# Pi load for a two-branch fan-out net

**The net.** A gate output (the port, voltage $V$) feeds a trunk resistor $R_0$ ending at a branch node with grounded capacitor $C_0$. From there $R_a$ leads to sink $a$ with $C_a$, and $R_b$ leads to sink $b$ with $C_b$. All element values are assumed, for a model net:

| | trunk / branch node | branch a | branch b |
|---|---|---|---|
| resistance (Ω) | 200 | 600 | 100 |
| capacitance (fF) | 20 | 40 | 10 |

I write $C_t=C_0+C_a+C_b$, which is 70 fF.

**The target.** I want a near capacitor $C_n$ at the port, then a resistor $R_\pi$ leading to a far capacitor $C_f$, both capacitors grounded. With current counted positive into the load,

$$Y_\pi=sC_n+\frac{sC_f}{1+sR_\pi C_f}=s(C_n+C_f)-s^2R_\pi C_f^2+s^3R_\pi^2C_f^3-\dots$$

Matching to $Y=y_1s+y_2s^2+y_3s^3+\dots$ gives

$$C_f=\frac{y_2^2}{y_3},\qquad R_\pi=-\frac{y_3^2}{y_2^3},\qquad C_n=y_1-\frac{y_2^2}{y_3}.$$

What remains is to find the three $y$'s.

**Node moments.** Let $R_{jk}$ be the resistance shared by the paths from the port to nodes $j$ and $k$, and let $H_j=V_j/V$. The voltage drops along the path to $j$ add up to

$$H_j=1-s\sum_k R_{jk}C_kH_k .$$

With $H_j=1+m_1^{(j)}s+m_2^{(j)}s^2+\dots$, equal powers of $s$ give

$$m_1^{(j)}=-\tau_j,\quad \tau_j=\sum_kR_{jk}C_k,\qquad m_2^{(j)}=\sum_kR_{jk}C_k\tau_k .$$

Here $\tau_0=R_0C_t$, $\tau_a=\tau_0+R_aC_a$ and $\tau_b=\tau_0+R_bC_b$, that is, 14 ps, 38 ps and 15 ps.

## Attempt 1: WRONG

*This attempt contains a false step, and its answer is wrong.*

Sink $a$ has the largest $\tau$, so I let it represent the net. The load holds a total capacitance $C_t$, so I write

$$Y(s)=sC_tH_a(s)\qquad\textbf{(wrong)}$$

and read off $y_1=C_t$, $y_2=-C_t\tau_a$, $y_3=C_tm_2^{(a)}$. The second moment is

$$m_2^{(a)}=R_0(C_0\tau_0+C_a\tau_a+C_b\tau_b)+R_aC_a\tau_a,$$

or 1302 ps². The matching formulas then give

$$C_f=\frac{C_t\tau_a^2}{m_2^{(a)}},\qquad R_\pi=\frac{(m_2^{(a)})^2}{C_t\tau_a^3},\qquad C_n=C_t-C_f .$$

Wrong answer: $C_f$ = 77.6 fF, $R_\pi$ = 441 Ω, $C_n$ = −7.63 fF.

## The symptom

The near capacitor is negative. To see what that does, I drive the port from a step source through an assumed driver resistance $R_d$ of 1000 Ω. The port voltage is the source voltage divided by $1+R_dY_\pi$. With $\theta=R_\pi C_f$,

$$\frac{1}{1+R_dY_\pi}=\frac{1+s\theta}{1+(\theta+R_dC_t)s+R_d\theta C_n s^2}.$$

For $C_n<0$ the product of the two poles is negative, so one pole $p$ is positive. The numerator does not vanish there, and the step response contains a term growing as $e^{pt}$. My numbers give $1/p$ = 2.45 ps. A net of positive resistors and capacitors has no such growing mode.

A second test needs no driver. I repeat the attempt with sink $b$ as the representative and get $C_f$ = 38.9 fF, $R_\pi$ = 694 Ω and $C_n$ = 31.1 fF. This time every element is positive, but the load has changed although the port and the net have not. A driving-point admittance cannot depend on which sink I name.

The total capacitance gives no warning: $C_n+C_f=C_t$ in both versions.

## The faulty line

It is $Y=sC_tH_a$. This line puts the voltage of sink $a$ on every capacitor. The moments of $H_a$ describe the voltage transfer to one node, whereas the moments of $Y$ describe the current entering the port. That current is the sum of all capacitor currents, each with its own node voltage:

$$Y(s)=s\sum_kC_kH_k(s).$$

The two expressions agree in $y_1$, because every $H_k(0)=1$. From $y_2$ on they part.

## Mended derivation

The first two coefficients follow at once:

$$y_1=\sum_kC_k,\qquad y_2=-\sum_kC_k\tau_k .$$

For the third I use the symmetry $R_{jk}=R_{kj}$:

$$y_3=\sum_jC_jm_2^{(j)}=\sum_k C_k\tau_k\sum_jR_{kj}C_j=\sum_kC_k\tau_k^2 .$$

So the second transfer moments drop out, and the first ones suffice once every node is included:

$$C_f=\frac{\left(\sum C_k\tau_k\right)^2}{\sum C_k\tau_k^2},\qquad R_\pi=\frac{\left(\sum C_k\tau_k^2\right)^2}{\left(\sum C_k\tau_k\right)^3},\qquad C_n=C_t-C_f .$$

The Cauchy–Schwarz inequality gives $(\sum C_k\tau_k)^2\le C_t\sum C_k\tau_k^2$, hence $C_n\ge0$. The negative capacitor cannot return.

For the fan-out net the sums are

$$\sum C_k\tau_k=R_0C_t^2+R_aC_a^2+R_bC_b^2,\qquad \sum C_k\tau_k^2=C_0\tau_0^2+C_a\tau_a^2+C_b\tau_b^2 .$$

**Independent check on the net.** Series-parallel reduction, with no node moments, gives

$$Y=\frac{Y_B}{1+R_0Y_B},\qquad Y_B=sC_0+\frac{sC_a}{1+sR_aC_a}+\frac{sC_b}{1+sR_bC_b}.$$

Its expansion about $s=0$ reproduces the same $y_1$, $y_2$ and $y_3$.

The sink-$a$ curve falls below zero at high frequency, where its negative $C_n$ takes over. Plotted is the effective capacitance $\mathrm{Im}\,Y(i\omega)/\omega$ of the full net and of the three pi loads, with the element values of the model net held fixed. All four start from $C_t$, but only the mended load stays close to the net through most of the fall; at the highest frequencies it levels off towards its $C_n$ while the net's curve keeps falling.

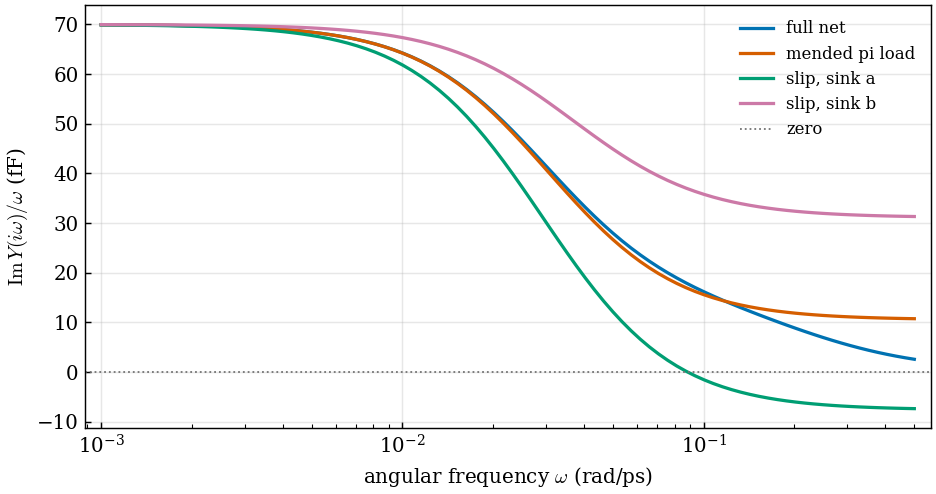

**Check on an open uniform line.** Let the line have total resistance $R$ and total capacitance $C$, and let $x$ run from 0 at the port to 1 at the open end. The shared resistance is $R\min(x,x')$, so $\tau(x)=RC(x-x^2/2)$. The sums become integrals:

$$y_1=C,\qquad y_2=-\frac{RC^2}{3},\qquad y_3=\frac{2R^2C^3}{15}.$$

Therefore $C_f=5C/6$, $R_\pi=12R/25$ and $C_n=C/6$. The line admittance $\sqrt{sC/R}\,\tanh\sqrt{sRC}$ has the same three coefficients.

## Size of the error

| | slip, sink a | slip, sink b | mended |
|---|---|---|---|
| $C_n$ (fF) | −7.63 | 31.1 | 10.5 |
| $R_\pi$ (Ω) | 441 | 694 | 551 |
| $C_f$ (fF) | 77.6 | 38.9 | 59.5 |

Relative to the mended values, the sink-$a$ version changes $C_f$ by 30.5 % and $R_\pi$ by −19.9 %, and it reverses the sign of $C_n$. The sink-$b$ version changes $C_f$ by −34.6 % and $R_\pi$ by 26.0 %.

The error also shows in the charge the load draws. For a port ramp $V=gt$ starting from rest, the charge has the transform $gY/s^3$. Once the transients have decayed,

$$q(t)=g\,(y_1t+y_2),$$

so the charge lags $gC_tt$ by $g|y_2|$. The slip replaces the capacitance-weighted mean of $\tau_k$ by the $\tau$ of one sink. The true mean, $\sum C_k\tau_k/C_t$, is 27.9 ps. Using $\tau_a$ changes the charge lag by 36.4 %; using $\tau_b$ changes it by −46.2 %.

These percentages belong to the assumed net. The mended formulas hold for any linear RC tree with positive series resistors and positive grounded capacitors, provided at least one capacitor lies behind a resistor.